\section*{Continuous symmetry and the trough of the equal-coupling linear Jahn--Teller problem}

Let a degenerate electronic level couple linearly, and with equal strength, to all the distortions that can split it, and let these distortions be harmonic with one common force constant. The level then has a continuous set of minimum-energy geometries, called a trough. We derive the symmetry behind this set, its shape, its depth and the electronic gap above it. At each \textbf{Predict}, work out an answer before reading on.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item[(P1)] The level consists of $n\ge 2$ orthonormal states that are degenerate at a reference geometry, where their energy is taken as zero. The Hamiltonian is spin independent and invariant under time reversal, and the orbital states are chosen real. This basis is held fixed as the nuclei move, and coupling to states outside the level is omitted.
\item[(P2)] The electronic matrix is linear in the nuclear displacements, and the elastic energy is harmonic. Coordinates that shift all $n$ states equally are held fixed.
\item[(P3)] There is one vibrational coordinate for each independent traceless matrix that the level admits. All these coordinates have the same mass $m$, force constant $K>0$ and coupling constant $F>0$.
\end{enumerate}

\paragraph{Predict.} How many coordinates does (P3) call for?

\medskip
By (P1) the electronic matrix is real and symmetric, so it has $n(n+1)/2$ independent entries. Removing the trace leaves
\begin{equation}
N=\frac{n(n+1)}{2}-1 .
\end{equation}
Choose real, symmetric, traceless matrices $\Lambda_1,\dots,\Lambda_N$ with $\mathrm{Tr}(\Lambda_j\Lambda_k)=\delta_{jk}$, and collect the coordinates $q_k$, which are lengths, into one matrix:
\begin{equation}
Q=\sum_{k=1}^{N}q_k\Lambda_k ,\qquad
\mathrm{Tr}\,Q^2=\sum_{k=1}^{N}q_k^2\equiv\rho^2 .
\label{eq:Q}
\end{equation}
This normalisation fixes the meaning of $F$, which is a force. Taking $F>0$ is a convention, since reversing every $q_k$ reverses its sign. With $\mathbf{1}$ the unit matrix, the Hamiltonian is
\begin{equation}
H=-\frac{\hbar^2}{2m}\sum_{k}\frac{\partial^2}{\partial q_k^2}\,\mathbf{1}+W(Q),\qquad
W(Q)=\frac{K}{2}\,\mathrm{Tr}(Q^2)\,\mathbf{1}+FQ .
\label{eq:H}
\end{equation}
It acts on columns $\psi(Q)$ of $n$ nuclear wave functions. The adiabatic surfaces are the eigenvalues of $W(Q)$ at fixed $Q$, and $V_-(Q)$ is the lowest. The Jahn--Teller energy is $E_{\mathrm{JT}}=-\min V_-$. The gap $\Delta$ is the distance from $V_-$ to the next distinct surface at a minimum.

\subsection*{2. The symmetry}

\paragraph{Predict.} Rotate the electronic states by a real orthogonal matrix $R$ of determinant one. What must happen to the nuclei if $H$ is to keep its form?

\medskip
The coupling $FQ$ becomes $FRQR^{T}$, so the nuclei must move from $Q$ to $RQR^{T}$. This matrix is again real, symmetric and traceless, and by (P3) it is an available geometry. Cyclic invariance of the trace gives $\mathrm{Tr}[(RQR^{T})^2]=\mathrm{Tr}\,Q^2$, and hence
\begin{equation}
W(RQR^{T})=R\,W(Q)\,R^{T}.
\label{eq:cov}
\end{equation}
The map $Q\to RQR^{T}$ is linear and preserves $\sum_k q_k^2$. It is therefore an orthogonal transformation of the $q_k$, which leaves the Laplacian unchanged. Define
\begin{equation}
(U_R\psi)(Q)=R\,\psi(R^{T}QR).
\end{equation}
Equation~\eqref{eq:cov} gives $W(Q)R=R\,W(R^{T}QR)$, so $U_R$ commutes with the potential term. Since the masses are equal, it also commutes with the kinetic term:
\begin{equation}
[H,U_R]=0\qquad\text{for every }R\in\mathrm{SO}(n).
\end{equation}
The finite point group of the reference geometry is thus supplemented by a continuous group of joint electronic and nuclear rotations. By Eq.~\eqref{eq:cov}, the geometries $Q$ and $RQR^{T}$ have the same adiabatic energies.

\subsection*{3. The minima}

\paragraph{Predict.} Diagonalising $W(Q)$ means solving an equation of degree $n$. Can the minimum of $V_-$ be found without doing so?

\medskip
It can, by the Rayleigh--Ritz principle: $V_-(Q)$ is the minimum of $a^{T}W(Q)a$ over real unit vectors $a$. We therefore need the minimum over all pairs $(Q,a)$, and we may minimise over $Q$ first. Introduce the traceless matrix
\begin{equation}
P_a=aa^{T}-\frac{1}{n}\mathbf{1}.
\end{equation}
Because $\mathrm{Tr}\,Q=0$, we have $a^{T}Qa=\mathrm{Tr}(Q\,aa^{T})=\mathrm{Tr}(QP_a)$. Because $(aa^{T})^2=aa^{T}$ and $\mathrm{Tr}(aa^{T})=1$,
\begin{equation}
\mathrm{Tr}\,P_a^2=1-\frac{2}{n}+\frac{n}{n^2}=\frac{n-1}{n}.
\label{eq:P2}
\end{equation}
Completing the square now gives
\begin{equation}
\begin{split}
a^{T}Wa&=\frac{K}{2}\,\mathrm{Tr}\,Q^2+F\,\mathrm{Tr}(QP_a)\\
&=\frac{K}{2}\,\mathrm{Tr}\!\left[\Big(Q+\frac{F}{K}P_a\Big)^{2}\right]-\frac{F^2}{2K}\,\frac{n-1}{n}.
\end{split}
\label{eq:square}
\end{equation}

\paragraph{Predict.} Which direction of $a$ gives the lowest energy?

\medskip
All directions give the same. The trace of the square of a real symmetric matrix is the sum of its squared entries, so the first term in the last line of Eq.~\eqref{eq:square} is non-negative and vanishes when the matrix itself vanishes. The second term does not contain $a$. For each unit vector $a$ the minimum is therefore reached at
\begin{equation}
Q_a=-\frac{F}{K}\Big(aa^{T}-\frac{1}{n}\mathbf{1}\Big),
\label{eq:Qa}
\end{equation}
and its depth is
\begin{equation}
E_{\mathrm{JT}}=\frac{(n-1)F^2}{2nK}.
\label{eq:EJT}
\end{equation}
Both parts of (P3) were used. The complete set of modes makes every $Q_a$ available, and the common $F$ and $K$ allow the square to be completed with a single trace. There are no other global minima: if $Q$ is one and $a$ is its lowest eigenvector, the squared term must vanish, so $Q=Q_a$.

\subsection*{4. The shape of the trough}

\paragraph{Predict.} The unit vectors $a$ form the sphere $S^{n-1}$. Is each minimum labelled by one point of this sphere?

\medskip
It is labelled by two. Equation~\eqref{eq:Qa} shows that $Q_{-a}=Q_a$. Conversely, $Q_a=Q_b$ implies $aa^{T}=bb^{T}$. Applying both sides to $b$ gives $b=(a^{T}b)\,a$, and normalisation then requires $b=\pm a$. The trough is the sphere with opposite points identified, which is the real projective space
\begin{equation}
\{Q_a\}\cong S^{n-1}/(a\sim-a)=\mathrm{RP}^{n-1}.
\end{equation}
It has dimension $n-1$. Any unit vector can be rotated into any other, and $RQ_aR^{T}=Q_{Ra}$, so the whole trough is generated from one minimum by $\mathrm{SO}(n)$. By Eqs.~\eqref{eq:Q} and \eqref{eq:P2}, all its points lie at the same distance from the reference geometry:
\begin{equation}
\rho_0=\frac{F}{K}\sqrt{\frac{n-1}{n}}.
\label{eq:rho}
\end{equation}

\subsection*{5. The gap and the curvature}

\paragraph{Predict.} Into how many distinct energies does the level split at $Q_a$?

\medskip
It splits into two. The matrix $P_a$ has the eigenvalue $(n-1)/n$ on $a$ and the eigenvalue $-1/n$ on the $n-1$ directions perpendicular to $a$. The elastic term is $K\rho_0^2/2=E_{\mathrm{JT}}$ for all states. The eigenvalues of $W(Q_a)$ are therefore
\begin{equation}
V_-=E_{\mathrm{JT}}-\frac{n-1}{n}\frac{F^2}{K}=-E_{\mathrm{JT}},\qquad
V_+=E_{\mathrm{JT}}+\frac{F^2}{nK},
\end{equation}
where $V_-$ is non-degenerate and $V_+$ is $(n-1)$-fold. Their difference is
\begin{equation}
\Delta=\frac{F^2}{K}=\frac{2n}{n-1}\,E_{\mathrm{JT}}.
\label{eq:gap}
\end{equation}
For $n=2,3,4$ the ratio $\Delta/E_{\mathrm{JT}}$ is $4$, $3$ and $8/3$.

The gap is constant along the trough, so the real ground state $a$ can be followed continuously around it. A path on the sphere from $a$ to $-a$ is a closed loop of geometries. The electronic state returns from such a loop with its sign reversed.

\paragraph{Predict.} The elastic energy has curvature $K$ in all $N$ directions. What cancels it along the trough?

\medskip
Use the symmetry to make $a$ the first basis vector, and put $Q=Q_a+D$ with $D$ small, symmetric and traceless. The elastic energy changes by
\begin{equation}
K\,\mathrm{Tr}(Q_aD)+\frac{K}{2}\mathrm{Tr}\,D^2=-FD_{11}+\frac{K}{2}\mathrm{Tr}\,D^2 .
\end{equation}
Since $\Delta>0$, non-degenerate perturbation theory applies to $FD$. Its first order, $FD_{11}$, cancels the linear term. Its second order is
\begin{equation}
-\frac{F^2}{\Delta}\sum_{j\ge2}D_{1j}^2=-K\sum_{j\ge2}D_{1j}^2 .
\end{equation}
Each $D_{1j}^2$ with $j\ge2$ occurs twice in $\mathrm{Tr}\,D^2$, so these entries drop out of the sum:
\begin{equation}
V_-=-E_{\mathrm{JT}}+\frac{K}{2}\Big(D_{11}^2+\sum_{i,j\ge2}D_{ij}^2\Big)+O(D^3).
\end{equation}
Mixing with the upper states thus removes the restoring force in the $n-1$ directions $D_{1j}$, which are those produced by tilting $a$. The remaining $N-(n-1)=n(n-1)/2$ directions keep the curvature $K$.

\subsection*{6. A quartet that is not real}

Now replace the spin-independent level of (P1) by a fourfold level of an odd number of electrons with spin--orbit coupling. Time reversal $\Theta$ then obeys $\Theta^2=-1$. Keep the remaining premises, and require the coupling matrices to be even under $\Theta$, as the displacements are.

\paragraph{Predict.} A real quartet has nine modes and the trough $\mathrm{RP}^3$. Do these results carry over?

\medskip
They do not, because the admissible matrices differ. Let $\sigma_x,\sigma_y,\sigma_z$ be the Pauli matrices, with $\sigma_z$ diagonal and $\sigma_y$ imaginary. In a basis of two Kramers pairs, $\Theta=(\mathbf{1}\otimes i\sigma_y)\,\mathcal{C}$, where $\mathcal{C}$ is complex conjugation. The Hermitian $4\times4$ matrices are spanned by the sixteen products of two factors, each a Pauli or unit matrix.

In the first factor, $\Theta$ reverses $\sigma_y$ and preserves the other three matrices. In the second factor it reverses all three Pauli matrices. A product is even when both factors are even or both are odd. Apart from the unit matrix, this leaves five:
\begin{equation}
\begin{gathered}
\gamma_1=\sigma_x\otimes\mathbf{1},\qquad \gamma_2=\sigma_z\otimes\mathbf{1},\\
\gamma_3=\sigma_y\otimes\sigma_x,\qquad \gamma_4=\sigma_y\otimes\sigma_y,\qquad \gamma_5=\sigma_y\otimes\sigma_z .
\end{gathered}
\end{equation}
For the level $G_{3/2}$ of the octahedral double group, the time-even operators transform as the antisymmetric square $A_1+E+T_2$. The five matrices therefore couple to modes $e$ and $t_2$, and (P3) assigns both sets the same constants. This is the equal-coupling problem $G_{3/2}\otimes(e+t_2)$.

Any two different $\gamma_k$ anticommute in one factor and commute in the other, so
\begin{equation}
\gamma_j\gamma_k+\gamma_k\gamma_j=2\delta_{jk}\mathbf{1}.
\label{eq:cliff}
\end{equation}
Our normalisation requires $\Lambda_k=\gamma_k/2$, which gives
\begin{equation}
W=\frac{K}{2}\rho^2\,\mathbf{1}+\frac{F}{2}\sum_{k=1}^{5}q_k\gamma_k .
\end{equation}

\paragraph{Predict.} Square the sum. What does the result say about the surfaces?

\medskip
The cross terms cancel by Eq.~\eqref{eq:cliff}, leaving $\rho^2\mathbf{1}$. The sum is traceless, so its eigenvalues are $+\rho$ and $-\rho$, each twice. The surfaces are Kramers doublets with $V_\pm=K\rho^2/2\pm F\rho/2$, and minimising $V_-$ gives
\begin{equation}
\rho_0=\frac{F}{2K},\qquad E_{\mathrm{JT}}=\frac{F^2}{8K},\qquad \Delta=F\rho_0=4E_{\mathrm{JT}}.
\end{equation}
Every direction in the five-dimensional space of the $q_k$ reaches this minimum, so the trough is the sphere $S^4$.

To find the symmetry, take $j\ne k$ and the unitary matrix $U=\cos(\varphi/2)\,\mathbf{1}-\sin(\varphi/2)\,\gamma_j\gamma_k$. Equation~\eqref{eq:cliff} gives
\begin{equation}
\begin{split}
U\gamma_jU^\dagger&=\gamma_j\cos\varphi+\gamma_k\sin\varphi,\\
U\gamma_kU^\dagger&=\gamma_k\cos\varphi-\gamma_j\sin\varphi,
\end{split}
\end{equation}
while the other three matrices are unchanged. Each plane rotation of the coordinates is thus matched by an electronic transformation, as in Section~2. These rotations generate $\mathrm{SO}(5)$. The electronic states carry its double cover, since $U=-\mathbf{1}$ at $\varphi=2\pi$.

\subsection*{7. The real doublet $E\otimes e$}

Return to (P1)--(P3) with $n=2$. Choose $\Lambda_1=\sigma_z/\sqrt2$ and $\Lambda_2=\sigma_x/\sqrt2$, and write $q_1+iq_2=\rho e^{i\theta}$. Then
\begin{equation}
W=\frac{K}{2}\rho^2\,\mathbf{1}+\frac{F\rho}{\sqrt2}\,M(\theta),\qquad
M(\theta)=\sigma_z\cos\theta+\sigma_x\sin\theta .
\label{eq:Ee}
\end{equation}
Since $M$ is traceless and $M^2=\mathbf{1}$, the surfaces are $V_\pm=K\rho^2/2\pm F\rho/\sqrt2$. They meet in a conical intersection at $\rho=0$. The trough $\mathrm{RP}^1$ is the circle of radius $\rho_0=F/(\sqrt2K)$, in agreement with Eq.~\eqref{eq:rho}.

\paragraph{Predict.} Through what angle does the electronic state turn during one circuit of this circle?

\medskip
The solution of $Ma=-a$ is $a=(-\sin(\theta/2),\cos(\theta/2))^{T}$. It turns through $\pi$, which is the sign reversal of Section~5. The generator of $\mathrm{SO}(2)$ contains the same factor $1/2$. The Pauli algebra gives $[\sigma_y,M]=2i\,dM/d\theta$, while $[-i\partial_\theta,M]=-i\,dM/d\theta$. Both $\partial_\theta$ and $\sigma_y$ commute with the kinetic and elastic terms, so
\begin{equation}
J=-i\frac{\partial}{\partial\theta}+\frac{\sigma_y}{2}\qquad\text{obeys}\qquad[H,J]=0 .
\end{equation}
In the fixed electronic basis $\psi$ is single valued, so $-i\partial_\theta$ has integer eigenvalues and those of $J$ are $\pm1/2,\pm3/2,\dots$

\subsection*{8. Numerical illustration: a model of Li$_3$}

Take three atoms of mass $m=7.016$~amu on an equilateral triangle of assumed side $d=3$~\AA. Each supplies one electron and one $s$ orbital. The orbitals are taken as orthonormal and the electrons as independent. Let $\delta r_j$ be the change in length of the bond opposite atom $j$, with $j=0,1,2$, kept to first order in the displacements.

The model gives that bond an elastic energy $\kappa\,\delta r_j^2/2$ and a hopping matrix element $-t+g\,\delta r_j$, with $t>0$. We assume $\kappa=0.8$~eV/\AA$^2$ and $g=0.4$~eV/\AA. The numbers below belong to this model.

In the undistorted triangle the orbital $(1,1,1)/\sqrt3$ has energy $-2t$ and holds two electrons. The third electron occupies the doublet at energy $+t$, spanned by $(2,-1,-1)/\sqrt6$ and $(0,1,-1)/\sqrt2$. Coupling between the doublet and the lower orbital is omitted, as (P1) requires.

Freeze translation, rotation and breathing. In the complex plane, with $\eta=e^{2\pi i/3}$ and $w=q_1+iq_2$, place the atoms at
\begin{equation}
z_j=\frac{d\,\eta^{j}-w\,\eta^{-j}}{\sqrt3}.
\end{equation}
The kinetic energy is $m|\dot w|^2/2$, so both modes have mass $m$. With indices taken modulo 3, the bond vectors are $z_{j+1}-z_{j+2}=i\eta^{j}(d+w\eta^{j})$. To first order their lengths change by
\begin{equation}
\delta r_j=\rho\cos(\theta+2\pi j/3).
\label{eq:dr}
\end{equation}

\paragraph{Predict.} What are $K$ and $F$ in terms of $\kappa$ and $g$?

\medskip
Equation~\eqref{eq:dr} gives $\sum_j\delta r_j^2=3\rho^2/2$, so $K=3\kappa/2$. It also gives $\sum_j\delta r_j=0$, so the filled orbital has no first-order shift. Within the doublet, the change in hopping has the matrix
\begin{equation}
g\begin{pmatrix}\delta r_0&(\delta r_2-\delta r_1)/\sqrt3\\ (\delta r_2-\delta r_1)/\sqrt3&-\delta r_0\end{pmatrix}=g\rho\,M(\theta).
\end{equation}
Comparison with Eq.~\eqref{eq:Ee} gives $F=\sqrt2\,g$. The threefold symmetry has made $F$ and $K$ the same for both modes, so (P3) holds.

With the assumed values, $K=1.20$~eV/\AA$^2$ and $F=0.566$~eV/\AA. Equations~\eqref{eq:rho}, \eqref{eq:EJT} and \eqref{eq:gap} yield
\begin{equation}
\begin{split}
\rho_0&=\frac{F}{\sqrt2K}=0.333\ \text{\AA},\\
E_{\mathrm{JT}}&=\frac{F^2}{4K}=66.7\ \text{meV},\\
\Delta&=4E_{\mathrm{JT}}=267\ \text{meV}.
\end{split}
\end{equation}
The radial curvature $K$ corresponds to a vibrational quantum $\hbar\sqrt{K/m}=26.7$~meV, so the trough is 2.5 such quanta deep.

\paragraph{Predict.} Which is lower in energy, the triangle with one long bond or the triangle with one short bond?

\medskip
Neither is lower. By Eq.~\eqref{eq:dr}, the point $\theta=0$ of the trough has one bond of 3.33~\AA{} and two of 2.83~\AA. The point $\theta=\pi$ has one bond of 2.67~\AA{} and two of 3.17~\AA. The $\mathrm{SO}(2)$ symmetry carries one shape into the other through a continuous family of triangles, each of which lies 66.7~meV below the equilateral one.

Triangles with one long bond ($q_1>0$) and with one short bond ($q_1<0$) are compared in the figure, which shows $V_\pm$ and the elastic energy $K\rho^2/2$ along the line $q_2=0$ for $K=1.20$~eV/\AA$^2$ and $F=0.566$~eV/\AA. The surfaces meet at the equilateral geometry, and $V_-$ falls to the same depth on both sides, at $q_1=\pm0.333$~\AA, where $V_+$ lies 267~meV above it. Rotating the curves about the vertical line $q_1=0$ generates the full surfaces, so the two minima are opposite points of one circular trough.

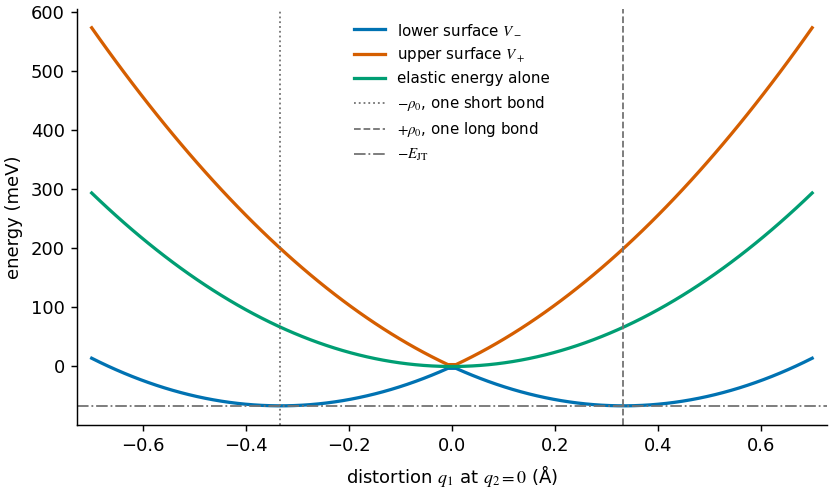

